Dear colleague,

Replacing a sharp oxidation front by a reactive layer lowers its rate at a given oxidant concentration. The reduction depends on a single dimensionless number, and that number sets how wide the layer may be.

Let x run from the oxide side (x = 0) to the silicon side (x = w). I take a stationary layer, a steady oxidant profile c(x), constant diffusivity D and a first-order sink of strength k/w per unit volume. The silicon side is sealed:

D c″ = (k/w) c,  c(0) = c₀,  c′(w) = 0.

With φ = √(kw/D), the solution is c = c₀ cosh[φ(1 − x/w)]/cosh φ. Define the effective rate by the entering flux, −D c′(0) = k_eff c₀. Then

k_eff = √(kD/w) tanh √(kw/D).

The sharp front used for comparison sits at x = 0 and consumes k c₀.

**Dimensional analysis**

k is a velocity, D a length times a velocity, and w a length. Their one independent dimensionless group is β = kw/D = φ², so k_eff/k = f(β), with f(β) = tanh(√β)/√β.

**Limits**

For β ≪ 1, tanh φ = φ − φ³/3 + 2φ⁵/15 − … gives

k_eff = k[1 − β/3 + 2β²/15 − …].

For β ≫ 1, tanh φ = 1 − 2/(e^(2φ) + 1) gives

k_eff ≈ √(kD/w) [1 − 2e^(−2√β)].

Varying one parameter with the other two fixed:

• k: small k gives k − k²w/(3D); large k gives growth as √k.
• D: large D gives k − k²w/(3D); small D gives a fall as √D.
• w: small w gives k − k²w/(3D); large w gives a fall as 1/√w.

The second regime in each line carries the exponential correction above.

**Crossovers**

The leading forms k and √(kD/w) meet at β = 1, that is, at k = D/w, D = kw or w = D/k. There k_eff/k = tanh 1 = 0.762.

β = kw/D is varied in the figure, which shows k_eff/k = f(β) with its two leading forms, 1 and 1/√β; no other parameter has to be fixed. The full result stays below both forms and passes smoothly from one to the other around their meeting point at β = 1.

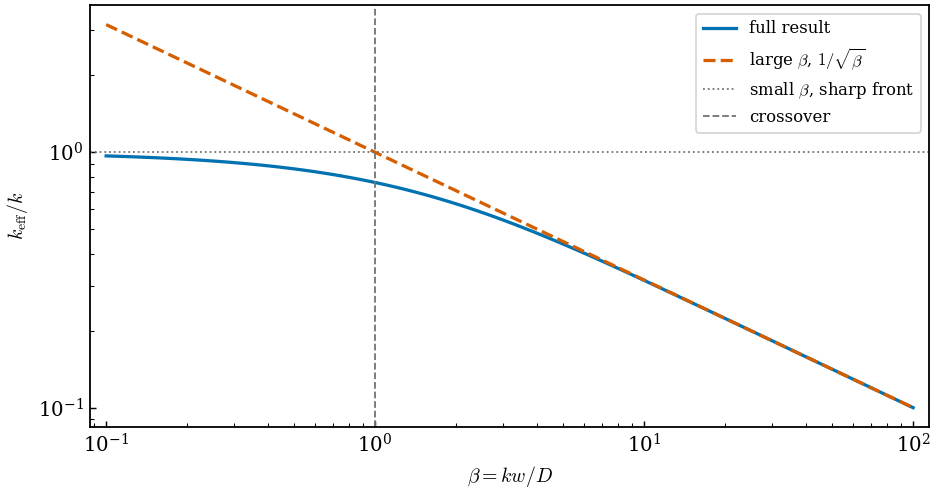

**Allowed width**

Let ε = 1 − k_eff/k be the relative rate error at equal c₀. For z ≥ 0, tanh z ≤ z, so the derivative of tanh z, 1 − tanh² z, is at least 1 − z². Integrating from 0 to φ gives tanh φ ≥ φ − φ³/3, hence ε ≤ β/3. A sufficient condition for an error no greater than ε is therefore

w ≤ 3εD/k.

**Your setting**

For a model of dry oxidation at 1200 °C with w = 10 nm, I assume D = 3 × 10⁻⁸ cm²/s and k = 0.015 cm/s. The temperature enters through these two assumed values, so the results belong to the model.

• β = 0.500, below the crossover.
• k_eff = 0.0129 cm/s, an error of 13.9 %; the leading term β/3 alone gives 16.7 %.
• Crossovers, each with the other two parameters fixed: w = 20 nm, k = 0.0300 cm/s, D = 1.50 × 10⁻⁸ cm²/s.
• For a 1 % error, the sufficient condition gives w = 0.600 nm; solving f(β) = 1 − ε gives 0.607 nm.

At this tolerance the 10 nm layer is too wide. Either make it thinner or use the full formula to correct its rate.